\section*{Adsorption-delayed breakthrough in a gas-sampling line}

\subsection*{The line and its balance}

A gas detector draws air through a tube of length $L$ and inner radius $a$. Hydrogen chloride at 2 ppm enters the clean tube, and part of it is held on the wall. The arrival time at the detector follows from a model with three concentration levels.

The premises are plug flow at constant speed $u$, no axial diffusion, constant temperature and pressure, and a concentration uniform over the cross-section. Let $c$ be the number of HCl molecules per gas volume and $q$ the number adsorbed per wall area. Gas and wall are in local equilibrium, with the Langmuir coverage
\begin{equation}
q(c)=\frac{q_m b c}{1+bc}.
\end{equation}
Here $q_m$ is the density of wall sites, and half of them are filled at $c=1/b$. A tube has wall area $2/a$ per gas volume, so conservation of molecules reads
\begin{equation}
\frac{\partial}{\partial t}\left[c+\frac{2}{a}\,q(c)\right]+u\,\frac{\partial c}{\partial x}=0 .
\end{equation}

\subsection*{Three levels}

Let the gas take the three concentrations $0<c_1<c_0$, with sharp fronts between regions of constant concentration. Consider a front with $c_L$ upstream and $c_R$ downstream. While it advances by $dx$ in the time $dt$, the net supply $u(c_L-c_R)\,dt$ must fill both gas and wall:
\begin{equation}
u(c_L-c_R)\,dt=\left[c_L-c_R+\frac{2}{a}\bigl(q(c_L)-q(c_R)\bigr)\right]dx .
\end{equation}
For the Langmuir coverage,
\begin{equation}
\frac{q(c_L)-q(c_R)}{c_L-c_R}=\frac{q_m b}{(1+bc_L)(1+bc_R)} .
\end{equation}
With the dimensionless wall capacity $K=2q_m b/a$, a front that starts at the inlet at $t=0$ and meets no other front reaches the outlet at
\begin{equation}
t=\frac{L}{u}\left[1+\frac{K}{(1+bc_L)(1+bc_R)}\right].
\end{equation}
The expression is symmetric in $c_L$ and $c_R$. Three levels therefore give three times:
\begin{align}
t_\ell&=\frac{L}{u}\left[1+\frac{K}{1+bc_1}\right] && \text{between } 0 \text{ and } c_1,\\
t_h&=\frac{L}{u}\left[1+\frac{K}{(1+bc_1)(1+bc_0)}\right] && \text{between } c_1 \text{ and } c_0,\\
t_s&=\frac{L}{u}\left[1+\frac{K}{1+bc_0}\right] && \text{between } 0 \text{ and } c_0 .
\end{align}
Since $1<1+bc_1<1+bc_0$, they are ordered as $t_h<t_s<t_\ell$.

\subsection*{Gas enters: two fronts become one}

Conservation alone does not say whether a sudden change at the inlet travels as one front or two. The convention here is to treat it as the limit of a change made in two stages separated by a time $\delta$, with $\delta\to0$.

Raise the inlet to $c_1$ at $t=0$ and to $c_0$ at $t=\delta$. The second front is faster and catches the first at the position $x_*$, where $t_\ell x_*/L=\delta+t_h x_*/L$. Hence
\begin{equation}
x_*=\frac{u\delta\,(1+bc_1)(1+bc_0)}{K\,bc_0}.
\end{equation}
Beyond $x_*$ a single front separates $0$ from $c_0$. If $x_*<L$, it arrives at
\begin{equation}
t=\frac{x_*}{L}\,t_\ell+\left(1-\frac{x_*}{L}\right)t_s
=t_s+\delta\left(1-\frac{c_1}{c_0}\right).
\end{equation}
As $\delta\to0$, the merging point moves to the inlet and the arrival time becomes
\begin{equation}
t_s=\frac{L}{u}\left[1+\frac{2q_m b}{a(1+bc_0)}\right].
\end{equation}
This is the shock. The middle level $c_1$ has dropped out of its arrival time.

\subsection*{Gas is purged: the fronts separate}

Now let the whole tube be in equilibrium at $c_0$, and restart the clock when clean gas is admitted. In the staged version the inlet falls first to $c_1$ and then to $0$. The faster front now leads, so the gap between the fronts grows along the tube. In the limit $\delta\to0$ both start together and remain separate. The outlet stays at $c_0$ until $t_h$, then at $c_1$ until $t_\ell$, and then falls to zero.

The amount purged, divided by $u$ and by the cross-section, is
\begin{equation}
c_0t_h+c_1(t_\ell-t_h)=c_0t_s .
\end{equation}
The mean arrival time of the falling edge, weighted by concentration drop, therefore equals the arrival time of the rising edge. Purging spreads the edge without changing this mean.

\subsection*{Numbers for a model line}

Take $L=20$ m, $a=2$ mm and $u=1$ m/s, at 298 K and 100000 Pa. The ideal-gas law converts mole fractions to concentrations. The levels are $c_0$ at 2 ppm and $c_1$ at 1 ppm. For the wall of a model PFA tube, assume a site density $q_m=1$ nm$^{-2}$ and half coverage at an assumed 0.8 ppm. The times below belong to this model and not to a measured tube.

These inputs give $K=51.4$ and $bc_0=2.50$. The gas transit time $L/u$ is 20 s, while the shock arrives after 314 s. A step to $c_1$ in place of $c_0$ arrives after 477 s: the weaker leak is reported later.

If the inlet rises in two stages 30 s apart, the fronts merge 1.84 m from the inlet. The single front then arrives after 329 s.

\subsection*{Comparison with the full Langmuir result}

Insert further levels between $0$ and $c_0$. On entry, suppose that a front from $0$ to $c_j$ has formed. The next front, from $c_j$ to $c_{j+1}$, has the wall term $K/[(1+bc_j)(1+bc_{j+1})]$. This is smaller than $K/(1+bc_j)$, so the next front catches up. Repeating the argument up to $c_0$ leaves one front with the same $t_s$, whatever the number of levels. The three-level arrival time is thus the general one.

On purging, neighbouring levels stay separate. As their spacing tends to zero, $c_L$ and $c_R$ tend to a common value $c$, which leaves the outlet at
\begin{equation}
t(c)=\frac{L}{u}\left[1+\frac{K}{(1+bc)^2}\right],\qquad 0\le c\le c_0 .
\end{equation}
The two steps have become a continuous falling edge, the rarefaction. Solved for the outlet concentration, it reads
\begin{equation}
c(t)=\frac{1}{b}\left[\sqrt{\frac{K}{ut/L-1}}-1\right],\qquad t(c_0)\le t\le t(0).
\end{equation}
In the model line this edge lasts from 104 s to 1049 s. Its mean time is again
\begin{equation}
\frac{1}{c_0}\int_0^{c_0}t(c)\,dc=t_s .
\end{equation}
Each step of the small model coincides in time with one concentration $c_*$ of the continuous edge, given by
\begin{equation}
1+bc_*=\sqrt{(1+bc_L)(1+bc_R)} .
\end{equation}
This $c_*$ lies between the two levels that the step connects.

The HCl mole fraction at the outlet is plotted against the time since the inlet change, for entry into the clean tube and for purging from equilibrium at 2 ppm, with $L=20$ m, $a=2$ mm, $u=1$ m/s and the temperature, pressure and wall parameters of the model line. On entry the concentration rises in a single jump, the same in both models. On purging the three-level model falls in two steps, each of which crosses the continuous Langmuir edge, and that edge has a long tail at low concentration.

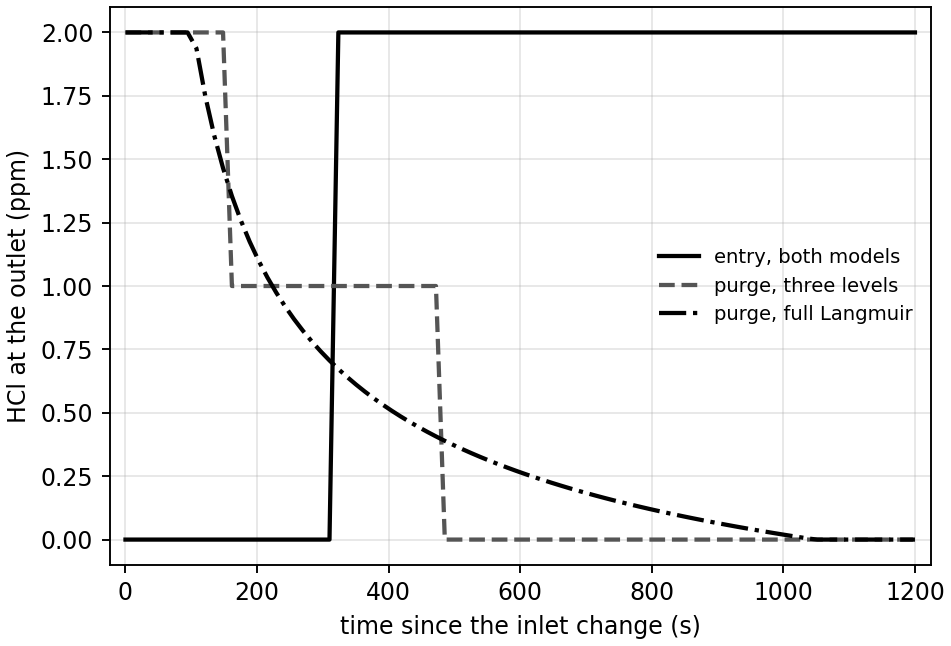

For a detector without delay of its own, the times at which the outlet crosses a threshold are:

\begin{center}
\begin{tabular}{lcc}
\hline
Event at the outlet & Three levels (s) & Full Langmuir (s)\\
\hline
Rise from 0 to 2 ppm & 314 & 314\\
Fall through 1.5 ppm & 151 & 144\\
Fall through 0.2 ppm & 477 & 678\\
\hline
\end{tabular}
\end{center}

\subsection*{Consequences for an interlock}

On the rising edge, every alarm threshold between $0$ and $c_0$ trips at $t_s$. Lowering the threshold within this range does not shorten the line delay. Shortening the tube or raising $u$ does, because $t_s$ is proportional to $L/u$.

The delay grows as the leak concentration falls, since $K/(1+bc_0)$ decreases with $c_0$. For $c_0\to0$ it tends to $(L/u)(1+K)$, which is 1049 s here. This limit bounds the line delay for a step of any height into the clean tube.

On the falling edge the threshold does matter: a lower reset threshold clears later. With a reset at 0.2 ppm, the full model keeps the alarm on for 678 s after clean gas has reached the inlet. That time describes the release of HCl from the wall, and not a leak that continues.